Density-of-states rule for the work function of a binary gate alloy

I take a Pt-Hf gate metal as a two-component model: atomic fraction x of component A (Pt) and 1 − x of component B (in the place of Hf), with 0 < x < 1. I want the work function Φ of the alloy from those of the components, ΦA and ΦB, and from their densities of states, gA and gB.

Conventions. Energies are measured from the vacuum level just outside the surface, which is zero. The temperature is zero. gA and gB are positive, count both spins, and are given per atom of their own component and per unit energy. I abbreviate

a = x gA,  b = (1 − x) gB,  D = a + b,  Δ = ΦA − ΦB.

So a and b are the two densities of states per alloy atom, and D is their sum.

Premises of the model. The levels of neutral A are filled up to −ΦA, those of neutral B up to −ΦB. The bands are rigid: neither alloying nor charge exchange moves a level relative to vacuum or changes gA or gB. Both densities are constant over the energies through which the filling levels move. The neutral alloy holds as many electrons as its neutral components together.

The result to be derived:

Φ = [x gA ΦA + (1 − x) gB ΦB] / [x gA + (1 − x) gB]

Φ − [x ΦA + (1 − x) ΦB] = x(1 − x)(ΦA − ΦB)(gA − gB) / [x gA + (1 − x) gB]

The second line is what I call the bowing: alloy value minus linear rule, positive when the alloy lies above the straight line.

Route 1: counting electrons at a common Fermi level

I let the components exchange electrons until both are filled to one level μ. At zero temperature the work function of the metal is Φ = −μ.

Component A was filled to −ΦA and is now filled to −Φ. The number of electrons gained per A atom is the number of states between these levels:

nA = ∫ gA dE from −ΦA to −Φ = gA(ΦA − Φ).

In the same way

nB = gB(ΦB − Φ).

A negative value means a loss. An alloy atom is an A atom with weight x and a B atom with weight 1 − x, so conservation of electrons reads

x gA(ΦA − Φ) + (1 − x) gB(ΦB − Φ) = 0.

I collect the terms in Φ:

Φ [x gA + (1 − x) gB] = x gA ΦA + (1 − x) gB ΦB.

Division by the bracket, which is positive, gives the first line of the result.

For the bowing I subtract the linear rule and put everything over D. The numerator is

x gA ΦA + (1 − x) gB ΦB − [x ΦA + (1 − x) ΦB][x gA + (1 − x) gB].

The terms sort by products:

gA ΦA: x − x² = x(1 − x)
gB ΦB: (1 − x) − (1 − x)² = x(1 − x)
gB ΦA: −x(1 − x)
gA ΦB: −x(1 − x)

Their sum is x(1 − x)(gA ΦA + gB ΦB − gB ΦA − gA ΦB) = x(1 − x)(ΦA − ΦB)(gA − gB). Over D this is the second line.

Route 2: minimum energy, then the cost of removing an electron

Here I do not put in a common Fermi level. I write the energy for any division of the electrons, minimise it, and read the work function from the way the minimum changes with electron number.

Let the alloy carry N electrons per alloy atom beyond neutrality. Of these, u sit in A and N − u in B. For a given division the lowest energy is reached by filling each component from below. Putting n extra electrons into a band of density g, starting at −Φ₀, raises its filling level to −Φ₀ + n/g and costs

∫ g E dE from −Φ₀ to −Φ₀ + n/g = −Φ₀ n + n²/(2g).

The formula also holds for negative n, where electrons are taken out. Per alloy atom the densities are a and b, so the energy relative to the separate neutral components is

E(u, N) = −ΦA u − ΦB(N − u) + u²/(2a) + (N − u)²/(2b).

I sort by powers of u:

E = −ΦB N + N²/(2b) − u(Δ + N/b) + u² D/(2ab).

Completing the square gives

E = [D/(2ab)](u − u*)² + Emin(N),  u* = (ab/D)(Δ + N/b),

Emin(N) = −ΦB N + N²/(2b) − [ab/(2D)](Δ + N/b)².

The square has a positive coefficient, so u = u* is the minimum. I expand the last term of Emin. Its part linear in N is −aΔN/D. Its quadratic part is −aN²/(2bD), which joins N²/(2b) to give N²(D − a)/(2bD) = N²/(2D). Hence

Emin(N) = −(ΦB + aΔ/D) N + N²/(2D) − abΔ²/(2D).

Now I take δ electrons per alloy atom out of the neutral alloy and leave them at rest at the vacuum level, where their energy is zero. The cost per electron is

[Emin(−δ) − Emin(0)]/δ = ΦB + aΔ/D + δ/(2D).

Removing one electron from a sample of M atoms means δ = 1/M. For a macroscopic sample M → ∞, the last term vanishes, and

Φ = ΦB + (a/D)(ΦA − ΦB) = (a ΦA + b ΦB)/D.

With a and b written out this is the first line of the result.

The bowing follows from the same form. The linear rule is ΦB + xΔ, so the difference is (a/D − x)Δ. Since a = x gA,

a/D − x = x(gA − D)/D,  gA − D = (1 − x)(gA − gB),

and the bowing is x(1 − x)(gA − gB)Δ/D, the second line.

The common Fermi level now appears as an output. At N = 0, u* = abΔ/D. The filling level of A is −ΦA + u*/a = −ΦA + bΔ/D = −Φ, and that of B is −ΦB − u*/b = −ΦB − aΔ/D = −Φ.

What each route assumes

Both routes use the premises stated at the start: rigid bands fixed to the vacuum level, constant densities of states, zero temperature, and conservation of electrons. Fixing the bands to vacuum contains two separate statements. The transferred charge sets up no potential that shifts the levels, and the surface dipole adds no shift on alloying.

Route 1 assumes in addition that the components share one Fermi level, and that Φ = −μ. It needs no expression for the energy. Constancy of g enters when the integral for nA or nB is replaced by a product. For densities that depend on energy, the same balance reads x ∫ gA(E) dE + (1 − x) ∫ gB(E) dE = 0, with the first integral from −ΦA to −Φ and the second from −ΦB to −Φ.

Route 2 assumes in addition that the energy is the sum of the energies of the occupied levels, that the electrons take the division of lowest energy, and that the sample is macroscopic. It does not assume a common Fermi level. Constancy of g makes the energy quadratic in u. The route also yields the energy released by the exchange, abΔ²/(2D) per alloy atom.

Numbers for a model Pt-Hf gate

For A I use the compiled work function of the (111) face of fcc Pt, ΦA = 5.91 eV (Tran 2019). The other parameters are assumed: ΦB = 4.0 eV, gA = 2.0 per eV and atom, gB = 0.8 per eV and atom. The results below therefore belong to the model.

At x = 0.6:

alloy work function: 5.51 eV
linear rule: 5.15 eV
bowing: 0.362 eV
electrons moved from B to A, per alloy atom: 0.483
energy released, per alloy atom: 0.461 eV

The alloy lies above the linear rule because A has both the larger work function and the larger density of states.

Where is the bowing largest? With r = gA/gB it becomes

Δ(r − 1) x(1 − x)/[1 + (r − 1)x],

so the ratio of the densities matters and their common scale drops out. The derivative of x(1 − x)/[1 + (r − 1)x] has the numerator

(1 − 2x)[1 + (r − 1)x] − (r − 1)x(1 − x) = (1 − x)² − r x².

It is positive for small x and changes sign once between 0 and 1, at x = 1/(1 + √r). There the denominator 1 + (r − 1)x equals √r, and the bowing is

Δ(√r − 1)/(√r + 1).

For the model gate the maximum sits at x = 0.387 and amounts to 0.430 eV.

Composition for a target work function. For ΦB < Φ < ΦA the electron balance of Route 1 can be solved for x:

x = gB(Φ − ΦB)/[gB(Φ − ΦB) + gA(ΦA − Φ)].

For a target of 5.0 eV this gives x = 0.305, whereas the linear rule gives x = (Φ − ΦB)/(ΦA − ΦB) = 0.524. The model gate thus reaches the target with a smaller fraction of A than the linear rule requires.

The atomic fraction x of component A runs from 0 to 1 in the plot of the alloy work function and the linear rule, with ΦA = 5.91 eV, ΦB = 4.0 eV, gA = 2.0 and gB = 0.8 per eV and atom held fixed. Between the pure components the alloy curve lies above the straight line throughout, and it therefore crosses the target level of 5.0 eV at the smaller x.

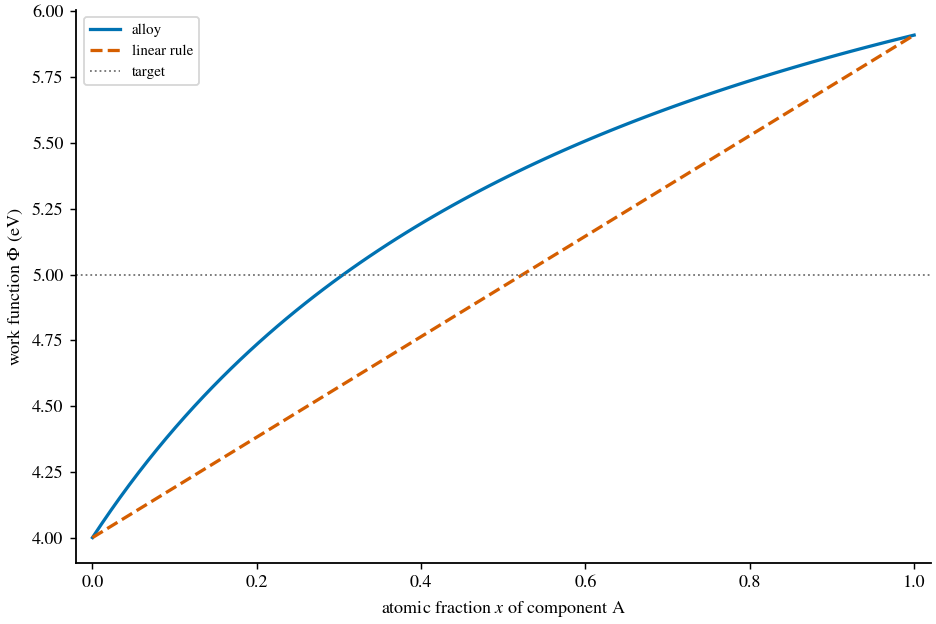

